# Quasi-Fermi splitting as the chemical potential of emitted light

**Lecturer:** Take a Cu(In,Ga)Se$_2$ film under steady illumination. Its conduction electrons have the quasi-Fermi level $F_n$ and its valence electrons have $F_p$, both on one electron-energy scale. Both populations share the lattice temperature $T$. The claim is that the film emits spontaneously, per volume, time and photon energy, at the rate

$$r(E)=\alpha(E)\,\frac{n_r^2E^2}{\pi^2\hbar^3c^2}\,\frac{1}{e^{(E-\mu)/kT}-1},\qquad \mu=F_n-F_p .$$

Here $E$ is the photon energy, $n_r$ the refractive index and $k$ Boltzmann's constant. The rate counts all directions and both polarisations.

**Student:** Which absorption coefficient is $\alpha$? The film in the dark and the film under illumination need not absorb alike.

**Lecturer:** It is the net coefficient of the illuminated film: upward transitions minus stimulated downward ones. It can therefore be negative, and then light is amplified. The claim includes that $\alpha$ changes sign at $E=\mu$ if the film has optical transitions at the energies around $\mu$.

## From one mode to a volume

**Student:** Where does the factor with $n_r^2E^2$ come from? It looks like part of a blackbody formula.

**Lecturer:** It comes from counting modes. Let one mode of energy $E$ hold $N$ photons on average. Its photon number obeys

$$\frac{dN}{dt}=R-aN,\qquad a=\alpha v_g .$$

$R$ is spontaneous emission into the mode. Everything proportional to $N$ sits in $a$, and light moving at group velocity $v_g$ loses photons at the rate $\alpha v_g$ per photon.

With wave number $q=n_rE/\hbar c$ and two polarisations there are $q^3/3\pi^2$ modes per volume up to $q$. Their density in energy is

$$D(E)=\frac{q^2}{\pi^2}\frac{dq}{dE},\qquad v_g=\frac{1}{\hbar}\frac{dE}{dq}.$$

**Student:** If the index depends on energy, $dq/dE$ contains $dn_r/dE$. The claimed formula has no such term.

**Lecturer:** The derivative cancels in the product:

$$v_gD=\frac{q^2}{\pi^2\hbar}=\frac{n_r^2E^2}{\pi^2\hbar^3c^2}.$$

Take the film as isotropic, so that all modes of energy $E$ share $R$ and $a$. Then $r=RD$, and

$$r=\alpha\,\frac{n_r^2E^2}{\pi^2\hbar^3c^2}\,\frac{R}{a}.$$

What remains is the ratio $R/a$. I will find it twice, first from transition rates and then from entropy.

## First derivation: rates with two Fermi functions

**Lecturer:** Choose a valence level 1 at energy $E_1$ and a conduction level 2 at $E_1+E$. Their occupation probabilities are

$$f_1=\frac{1}{e^{(E_1-F_p)/kT}+1},\qquad f_2=\frac{1}{e^{(E_1+E-F_n)/kT}+1}.$$

In Fermi's golden rule the upward and downward transitions have the same squared matrix element. Collect it and the other common factors in $w\ge 0$. An upward transition needs a full level 1, an empty level 2 and a photon. A downward one needs the reverse occupation, and the mode supplies the factor $N+1$:

$$\text{up: } wN f_1(1-f_2),\qquad \text{down: } w(N+1)f_2(1-f_1).$$

**Student:** Is the term with $N+1$ counting stimulated emission twice, once here and once in $\alpha$?

**Lecturer:** Split it. The part with 1 is spontaneous and goes to $R$. The part with $N$ is stimulated and goes to $a$, with a minus sign. The products $f_1f_2$ cancel in $a$, so the sums over all pairs at distance $E$ are

$$R=\sum w f_2(1-f_1),\qquad a=\sum w(f_1-f_2).$$

**Student:** Each pair has its own $w$ and its own $E_1$. I see no reason for the ratio of two such sums to be simple.

**Lecturer:** Compare the summands. Put $u=e^{(E_1-F_p)/kT}$ and $x=(E-\mu)/kT$. The exponent in $f_2$ is $(E_1-F_p)/kT+x$, so $f_1=1/(u+1)$ and $f_2=1/(ue^x+1)$. This gives

$$f_2(1-f_1)=\frac{u}{(u+1)(ue^x+1)},\qquad f_1-f_2=\frac{u(e^x-1)}{(u+1)(ue^x+1)}.$$

For every pair, the second expression is $(e^x-1)$ times the first. That factor contains neither $E_1$ nor $w$, so it comes out of the sum:

$$a=(e^x-1)R,\qquad \frac{R}{a}=\frac{1}{e^{(E-\mu)/kT}-1}.$$

Inserted into the mode count, this is the claimed rate.

**Student:** At $E=\mu$ the denominator vanishes. Does the film emit infinitely much there?

**Lecturer:** No, because $\alpha$ vanishes too. At $x=0$ the two occupations are equal, $f_1=f_2=f$, and each pair contributes $wf(1-f)$ to $R$. That is finite. The quotient in the formula has to be read as its limit at this energy.

**Student:** And below $\mu$ the Bose factor is negative. A negative emission rate makes no sense.

**Lecturer:** There $\alpha$ is negative as well, and their product is positive. If at least one pair at distance $E$ has $w>0$, then $R>0$, and $a=(e^x-1)R$ has the sign of $E-\mu$. This is the Bernard–Duraffourg condition. If the film has no states inside its gap $E_g$, band-to-band gain requires

$$E_g<E<\mu .$$

The contribution of one pair to $R$ and to $a$, divided by $w$, is plotted against $(E-\mu)/kT$, with level 1 held at $E_1=F_p$. The spontaneous part stays positive and runs smoothly through $E=\mu$, while the net absorption crosses zero there and is negative below.

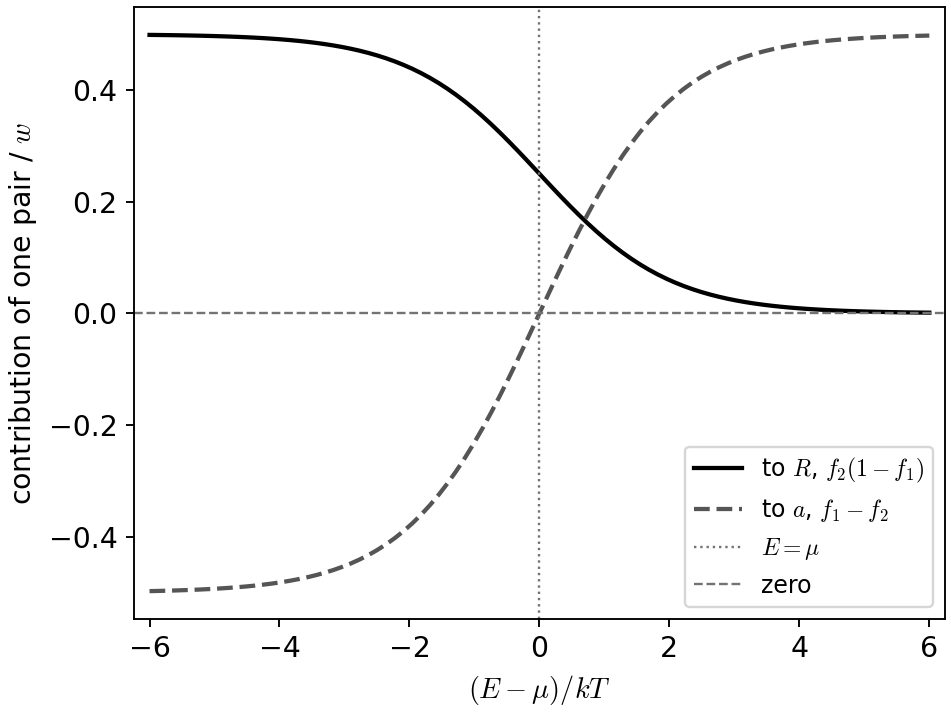

## Second derivation: entropy of light and carriers

**Student:** You gave every electron its own level and multiplied occupation probabilities. Electrons repel each other. Why should I trust the result for interacting carriers?

**Lecturer:** Then let us drop the levels, the Fermi functions and the golden rule. Keep the linear rate law $dN/dt=R-aN$, with $R>0$. Treat carriers and lattice as one large reservoir with temperature $T$. At fixed volume its energy changes by

$$dU=T\,dS+F_n\,dn_c+F_p\,dn_v ,$$

where $n_c$ and $n_v$ count electrons in the conduction and valence bands.

**Student:** What happens to this reservoir when it absorbs a photon?

**Lecturer:** $U$ rises by $E$, $n_c$ rises by one and $n_v$ falls by one. Its entropy therefore changes by

$$\Delta S_{\rm res}=\frac{E-(F_n-F_p)}{T}=\frac{E-\mu}{T}.$$

The same balance tells you what $\mu$ is. For the free energy $F=U-TS$ at fixed temperature and volume, $dF=F_n\,dn_c+F_p\,dn_v$. Adding one electron–hole pair changes $F$ by $F_n-F_p=\mu$. So $\mu$ is the free energy per pair.

**Student:** Light has entropy too.

**Lecturer:** Yes. Prepare the mode in the state of largest entropy for its mean photon number $N$. Its probabilities are $p_n=N^n/(1+N)^{n+1}$, and its entropy is

$$S_{\rm mode}=k\left[(1+N)\ln(1+N)-N\ln N\right],\qquad \frac{dS_{\rm mode}}{dN}=k\ln\!\left(1+\frac1N\right).$$

**Student:** The exchange with the film may push the mode out of that special state. Is the derivative still usable?

**Lecturer:** For the initial rate it is. A small change $dp_n$ changes the entropy by $-k\sum dp_n\ln p_n$. Here $\ln p_n$ is linear in $n$, and the $dp_n$ add to zero, so the mean alone matters to first order.

Now let this mode exchange photons with the film while all else is isolated. A gain of $dN$ photons costs the reservoir $dN\,(E-\mu)/T$ in entropy. The second law demands

$$\frac{dS_{\rm tot}}{dt}=k\,(R-aN)\left[\ln\!\left(1+\frac1N\right)-\frac{E-\mu}{kT}\right]\ge 0$$

for every initial $N>0$.

**Student:** That is an inequality. You need an equation for $R/a$.

**Lecturer:** The freedom to choose $N$ turns it into one. Let $E>\mu$. The bracket decreases with $N$ and crosses zero at

$$N_*=\frac{1}{e^{(E-\mu)/kT}-1}.$$

Below $N_*$ the bracket is positive, so $R-aN\ge0$. Above $N_*$ it is negative, so $R-aN\le0$. The rate is continuous in $N$ and must vanish at $N_*$. Hence $R=aN_*$, the same ratio as before.

**Student:** For $E<\mu$ there is no positive $N_*$. Does this route fall silent there?

**Lecturer:** It gives the sign at once. The bracket is then positive for every $N$, so $R\ge aN$ however large $N$ is, and that forces $a\le0$.

The magnitude needs one more premise. Suppose $R$ and $a$ are analytic functions of $E$ on an interval around $\mu$. The relation $a=(e^{(E-\mu)/kT}-1)R$ holds on the part above $\mu$. By the identity theorem for analytic functions it then holds on the whole interval. With $R>0$, $a$ passes through zero at $E=\mu$ and is negative below.

**Student:** So why call $\mu$ the chemical potential of the light? Light leaves the film, and the modes need not hold $N_*$ photons.

**Lecturer:** $N_*$ is a Bose distribution with chemical potential $\mu$. It is the occupation at which the mode and the pairs are in balance. The actual $N$ can be smaller, but the emission rate is still $R=aN_*$. The emission carries $\mu$ through this factor.

## Reading the splitting from absolute photoluminescence

**Student:** A detector sits outside the film. It does not measure $r$.

**Lecturer:** Then follow a ray. Dividing the rate law by $v_g$ gives, along a path $s$,

$$\frac{dN}{ds}=\alpha\,(N_*-N).$$

I use a model film with uniform $\mu$ and thickness $d$. Its back is a lossless flat mirror. Its front passes rays inside the escape cone without reflection, and interference is left out. No light of energy $E$ arrives from outside. A ray that leaves at angle $\theta$ to the normal has crossed the film twice, so it emerges with

$$N=N_*A(\theta),\qquad A(\theta)=1-\exp\!\left(-\frac{2\alpha d}{\sqrt{1-\sin^2\theta/n_r^2}}\right).$$

The square root is the cosine of the inner angle by Snell's law.

**Student:** And the photon flux per area?

**Lecturer:** Outside, each direction contributes its mode density times $c\cos\theta$. The flux per photon energy into the hemisphere is

$$\phi=\frac{E^2}{4\pi^3\hbar^3c^2}\int N\cos\theta\,d\Omega=\bar A\,G\,N_*,$$

$$G=\frac{E^2}{4\pi^2\hbar^3c^2},\qquad \bar A=2\int_0^{\pi/2}A(\theta)\sin\theta\cos\theta\,d\theta .$$

Solved for the splitting,

$$\mu=E-kT\ln\!\left(1+\frac{\bar A\,G}{\phi}\right).$$

**Student:** Give me numbers.

**Lecturer:** Let the exercise supply a calibrated reading of 5 × 10¹³ photons per eV, cm$^2$ and s at $E=$ 1.2 eV and $T=$ 300 K. For the model film I assume $\alpha=$ 10⁴ cm$^{-1}$ at this energy, $d=$ 1000 nm and $n_r=$ 3. The steps are:

| Quantity | Value |
|---|---|
| mean absorptivity $\bar A$ | 0.872 |
| $G$ in eV$^{-1}$ cm$^{-2}$ s$^{-1}$ | 1.42 × 10²³ |
| balance occupation $N_*$ | 4.03 × 10⁻¹⁰ |
| splitting $\mu$ in eV | 0.641 |
| internal rate $r$ in eV$^{-1}$ cm$^{-3}$ s$^{-1}$ | 2.06 × 10¹⁹ |

Here $\mu<E$, so upward transitions outnumber stimulated downward ones at the energy of the reading, as the assumed positive $\alpha$ requires.

**Student:** Suppose the calibration is wrong and the true flux is twice the reading.

**Lecturer:** Then $\mu$ is higher by 17.9 meV. The flux stands inside a logarithm.

**Student:** And if the film is 10 K warmer than I think, with the same flux and the same $\alpha$?

**Lecturer:** Then the formula returns a $\mu$ lower by 18.6 meV. The temperature multiplies the logarithm, so it has to be known along with the flux.

**Student:** I could have skipped the rays and set $\phi=rd$.

**Lecturer:** Divide the two:

$$\frac{\phi}{rd}=\frac{\bar A}{4n_r^2\alpha d}.$$

For the model film this fraction is 0.0242. In a laterally endless film the remaining photons are taken back by net absorption, since the mirror takes none. Setting $\phi=rd$ would assign the wrong internal rate to the reading.

## What each route assumes

**Student:** Which premises are shared, and which belong to one route?

**Lecturer:** Both routes share these:

- Carriers and lattice have one temperature $T$, and each band has one quasi-Fermi level.
- Each photon absorbed at energy $E$ creates one electron–hole pair, and each photon emitted removes one. Absorption within a band is left out.
- A mode gains and loses photons by the linear law $dN/dt=R-aN$, with $a=\alpha v_g$. The first route obtains the linear form from the golden rule, and the second postulates it.
- The film is isotropic, and its modes are counted with a real index $n_r$.

The first route adds these:

- Electrons occupy one-electron levels, and the probabilities of different levels multiply.
- The golden rule holds, with equal squared matrix elements up and down.
- The photon energy equals the distance between the two levels.

The second route adds these:

- The carriers and lattice obey the thermodynamic relation for $dU$, and one photon leaves $T$, $F_n$ and $F_p$ unchanged.
- The second law holds for every initial $N$, and $R$ is positive.
- For the magnitude below $\mu$, $R$ and $a$ are analytic in $E$ around $\mu$.

**Student:** So my objection about repulsion between electrons hits the first list but not the second.

**Lecturer:** Right. Interactions enter the second route through $U$ and $S$, whose differential keeps its form. The same holds for a phonon that takes part in the transition: its energy stays inside the reservoir, and the entropy change per absorbed photon is still $(E-\mu)/T$.

**Student:** And the first route gives something the second does not?

**Lecturer:** It gives $R$ and $a$ separately, as sums over pairs, once $w$ and the levels are known. The second route fixes their ratio. That ratio is what turns an absolute photon flux and an absorptivity into $F_n-F_p$.